# Appendix: Metal uptake and hydroxyl consumption, limits and scaling

## A.1 Premises and the balance

A precursor $\mathrm{ML}_n$ carries $n$ identical ligands L, each of which can leave as HL. All amounts are counts per surface area:

- $N_M$: metal atoms taken up
- $N_L$: ligands retained, whether bound to M or to the substrate
- $N_{OH}$: hydroxyls consumed

The surface starts free of ligands. Each HL takes its hydrogen from one hydroxyl, each consumed hydroxyl yields one HL, and all HL leaves. Nothing else leaves, and no intact $\mathrm{ML}_n$ remains.

Three steps then occur, with extents $E$, $D$ and $S$ per area:

1. **Exchange on arrival** ($E$). A molecule binds, consumes one hydroxyl, releases one HL and keeps $n-1$ ligands.
2. **Dissociation on arrival** ($D$). A molecule splits between surface sites. All $n$ ligands stay, and no hydroxyl is consumed.
3. **Later exchange** ($S$). A retained ligand meets a hydroxyl and leaves as HL.

Counting metal, ligands and hydroxyls gives

$$N_M=E+D,\qquad N_L=(n-1)E+nD-S,\qquad N_{OH}=E+S .$$

The sum of the last two is $n(E+D)$, so

$$N_M=\frac{N_L+N_{OH}}{n}.$$

Let retained ligands fill the surface up to a steric limit $N_L=L$ that does not depend on $N_{OH}$. Uptake is then a straight line in $N_{OH}$ with slope $1/n$ and intercept $L/n$.

## A.2 Dimensional analysis

The three densities share the dimension of inverse area, and $n$ is a pure number. With the reduced consumption $\xi=N_{OH}/L$, dimensional analysis requires $N_M/L=\Phi(\xi,n)$. The balance fixes the function:

$$\frac{nN_M}{L}=1+\xi .$$

Data for different ligands and valences therefore fall on one line when $nN_M/L$ is plotted against $\xi$, provided that the premises hold.

A length enters through the size of the ligand. Let each retained ligand cover a disc of diameter $d$ on a flat surface, and let the discs form a close-packed hexagonal layer. The primitive cell holds one disc and has area $\sqrt3\,d^2/2$, so

$$L=\frac{2}{\sqrt3\,d^2},\qquad N_Md^2=\frac1n\left(\frac{2}{\sqrt3}+N_{OH}d^2\right).$$

## A.3 Small and large hydroxyl consumption

The two terms of the balance define two regimes.

**Steric regime, $\xi\ll1$.** The leading term is $N_M\simeq L/n$, and the correction is $+N_{OH}/n$. Its size relative to the leading term is $\xi$.

**Exchange regime, $\xi\gg1$.** The leading term is $N_M\simeq N_{OH}/n$, and the correction is $+L/n$. Its size relative to the leading term is $1/\xi$.

The terms are equal at $N_{OH}=L$. The local exponent of uptake,

$$\frac{\partial\ln N_M}{\partial\ln N_{OH}}=\frac{\xi}{1+\xi},$$

rises from 0 to 1 and equals $1/2$ at this crossover.

The width of the crossover follows from a tolerance $\varepsilon<1/2$ on the relative error, measured against the full uptake. Keeping the steric term alone gives the error $\xi/(1+\xi)$, and keeping the exchange term alone gives $1/(1+\xi)$. Both terms are needed for

$$\frac{\varepsilon}{1-\varepsilon}<\xi<\frac{1-\varepsilon}{\varepsilon}.$$

The number of hydroxyls consumed per metal atom is

$$f=\frac{N_{OH}}{N_M}=\frac{n\xi}{1+\xi}.$$

Its expansions are $f=n\xi-n\xi^2+\dots$ for small $\xi$ and $f=n-n/\xi+\dots$ for large $\xi$. Each metal atom thus accounts for $n-f=n/(1+\xi)$ retained ligands, a number that falls from $n$ towards 0 as consumption grows.

## A.4 Small and large ligands

At fixed $N_{OH}$ and $n$, the steric limit varies as $d^{-2}$. For small $d$ the uptake tends to $2/(\sqrt3\,n\,d^2)$, with the correction $N_{OH}/n$. For large $d$ it tends to the floor $N_{OH}/n$, with the correction $2/(\sqrt3\,n\,d^2)$. The crossover diameter is

$$d_c=\left(\frac{2}{\sqrt3\,N_{OH}}\right)^{1/2}.$$

The sensitivity to ligand size is

$$\frac{\partial\ln N_M}{\partial\ln d}=-\frac{2}{1+\xi},$$

which runs from $-2$ for small ligands to 0 for large ones.

The same competition governs the inverse problem, in which $L=nN_M-N_{OH}$ is found from a measured uptake. At fixed $N_{OH}$, a small relative error in $N_M$ appears in $L$ multiplied by $nN_M/L=1+\xi$. The factor tends to 1 in the steric regime and grows as $\xi$ in the exchange regime, where $L$ is a small difference of two large densities.

## A.5 Number of ligands and the need for dissociation

At fixed $L$ and $N_{OH}$, uptake varies as $1/n$ without a correction. One more ligand per molecule multiplies it by $n/(n+1)$. This factor is $1/2$ for the step from $n=1$ to $n=2$, and $1-1/n+\dots$ for large $n$.

A second crossover concerns the mechanism. The counts in A.1 give $N_M-N_{OH}=D-S\le D$. At the steric limit this becomes

$$D\ge\frac{L-(n-1)N_{OH}}{n}.$$

For $n\ge2$ the right side is positive below

$$N_{OH}^{*}=\frac{L}{n-1},$$

where the steric limit cannot be reached without dissociation. The bound is attained with $S=0$ and $E=N_{OH}$. Above $N_{OH}^{*}$ the balance can be met with $D=0$. In terms of $n$, the boundary at fixed $\xi$ is $n^{*}=1+1/\xi$: smaller $n$ requires dissociation.

If dissociation is blocked, then $N_M=E\le N_{OH}$. Combined with $N_L\le L$, this gives

$$N_M\le\min\left(N_{OH},\ \frac{L+N_{OH}}{n}\right).$$

Along this upper bound the slope is 1 below $N_{OH}^{*}$ and $1/n$ above it. The steeper part agrees with the general slope

$$\frac{dN_M}{dN_{OH}}=\frac1n\left(1+\frac{dN_L}{dN_{OH}}\right),$$

because there $N_L=(n-1)N_{OH}$. A slope of $1/n$ therefore requires a retained ligand density that stays constant along the series of surfaces.

The slope against the initial hydroxyl density $H$ needs a further condition. If a density $q$ of hydroxyls stays unreacted, then $N_{OH}=H-q$ and uptake is lowered by $q/n$. The slope against $H$ is $1/n$ if both $L$ and $q$ are constant.

## A.6 Mass gain

Let $m_M$, $m_L$ and $m_H$ be the masses of a metal atom, a ligand and a hydrogen atom. The mass gained per area is the mass of the arriving molecules minus that of the departing HL:

$$\Delta m=N_M(m_M+nm_L)-N_{OH}(m_L+m_H).$$

Inserting the balance at $N_L=L$ gives

$$\Delta m=L\left(\frac{m_M}{n}+m_L\right)+N_{OH}\left(\frac{m_M}{n}-m_H\right).$$

For $m_M>nm_H$ both terms are positive, and they are equal at

$$N_{OH}^{(m)}=L\,\frac{m_M/n+m_L}{m_M/n-m_H}.$$

The numerator exceeds the denominator by $m_L+m_H$, so the crossover in mass lies at a larger consumption than the crossover in uptake.

The mass gained per metal atom is

$$\frac{\Delta m}{N_M}=m_M-nm_H+\frac{n(m_L+m_H)}{1+\xi}.$$

For small $\xi$ it is $m_M+nm_L-n(m_L+m_H)\xi+\dots$, which starts from the mass of the whole precursor. For large $\xi$ it is $m_M-nm_H+n(m_L+m_H)/\xi+\dots$, which tends to the mass of the metal atom less the hydrogen removed with its ligands.

## A.7 Numbers for a model of diethylzinc on hydroxylated titania

For diethylzinc $n=2$, L is the ethyl group and HL is ethane. The model surface has an assumed ligand disc diameter of 0.5 nm and an assumed hydroxyl consumption of 3 nm⁻². The results below belong to this model.

The steric limit is $L=$ 4.62 nm⁻², so $\xi=$ 0.650. The uptake is 3.81 nm⁻². Of this, 2.31 nm⁻² comes from the steric term and 1.50 nm⁻² from the exchange term. The local exponents are 0.394 in $N_{OH}$ and −1.21 in $d$. A small relative error in uptake is multiplied by 1.65 when $L$ is inferred from it.

The crossover diameter at this consumption is 0.620 nm. It exceeds the assumed disc diameter, which places the model on the steric side.

The next table varies the consumption at the same $L$. The other three consumptions are assumed as well. Densities are in nm⁻²; $D_{\min}$ is the least extent of dissociation, and the last column is the upper bound on uptake with dissociation blocked.

| $N_{OH}$ | $\xi$ | $N_M$ | $f$ | $D_{\min}$ | Bound for $D=0$ |
|---|---|---|---|---|---|
| 1 | 0.217 | 2.81 | 0.356 | 1.81 | 1 |
| 3 | 0.650 | 3.81 | 0.788 | 0.809 | 3 |
| 5 | 1.08 | 4.81 | 1.04 | 0 | 4.81 |
| 8 | 1.73 | 6.31 | 1.27 | 0 | 6.31 |

For $n=2$ the two crossovers coincide, since $N_{OH}^{*}=L$. The first two rows lie below this value and need dissociation to reach the steric limit. The last two lie above it and do not.

Hydroxyl consumption $N_{OH}$ is varied in the plot of metal uptake, with $n=2$ and $L=$ 4.62 nm⁻² held fixed. At $N_{OH}=L$ the exchange term overtakes the steric term, and the upper bound for $D=0$ meets the line of uptake at the steric limit. Below this point, the gap between that line and the bound is the uptake that requires dissociation.

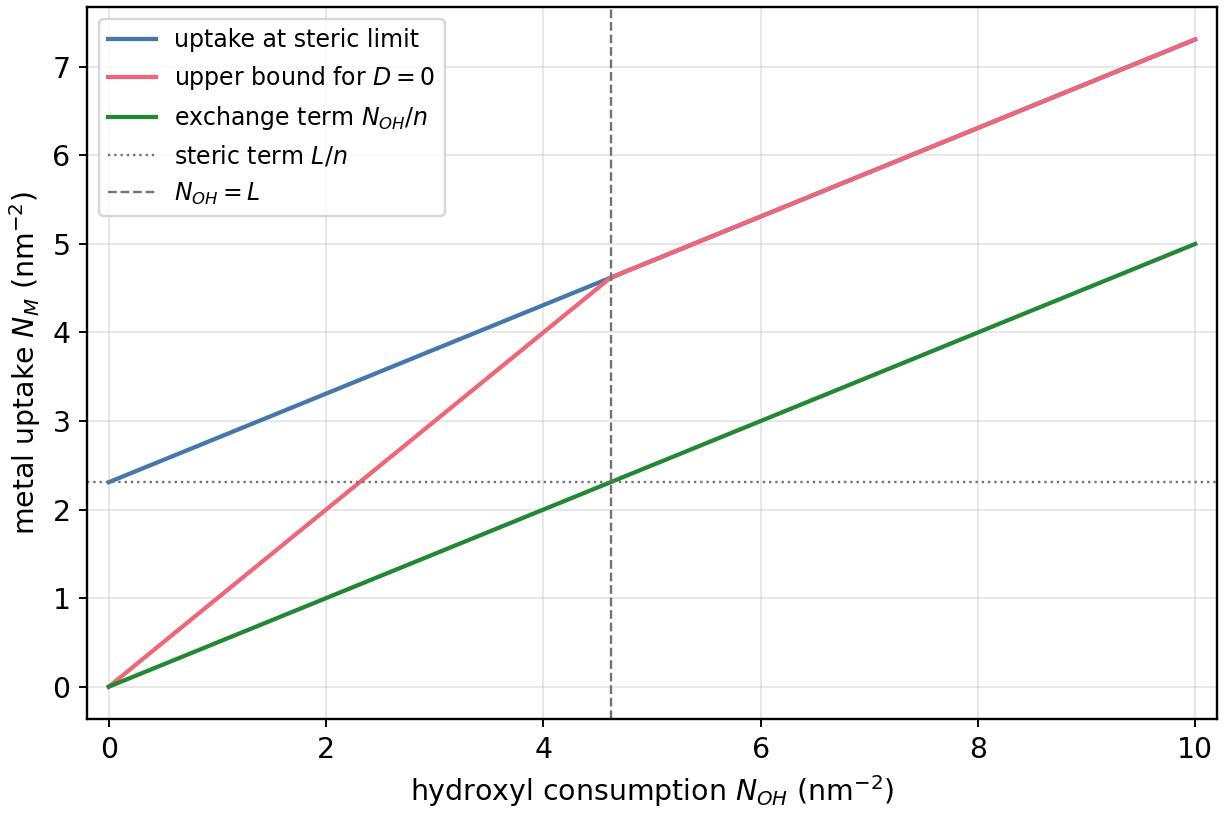

At a tolerance of $\varepsilon=$ 0.1, both terms of the uptake are needed between 0.513 and 41.6 nm⁻². All four rows fall inside this interval.

For the masses, the inputs are 65.38 amu for Zn, 12.011 amu for C and 1.008 amu for H, which give 29.06 amu for the ethyl group. At the consumption of 3 nm⁻² the mass gain is 6.31 × 10⁻⁷ kg m⁻², or 99.8 amu per zinc atom. The limits for small and large $\xi$ are 123.5 and 63.36 amu.

The mass crossover lies at 9.00 nm⁻², a factor 1.95 above the uptake crossover. In the last two rows of the table, the exchange term is therefore the larger part of the uptake, while the steric term is still the larger part of the mass gain.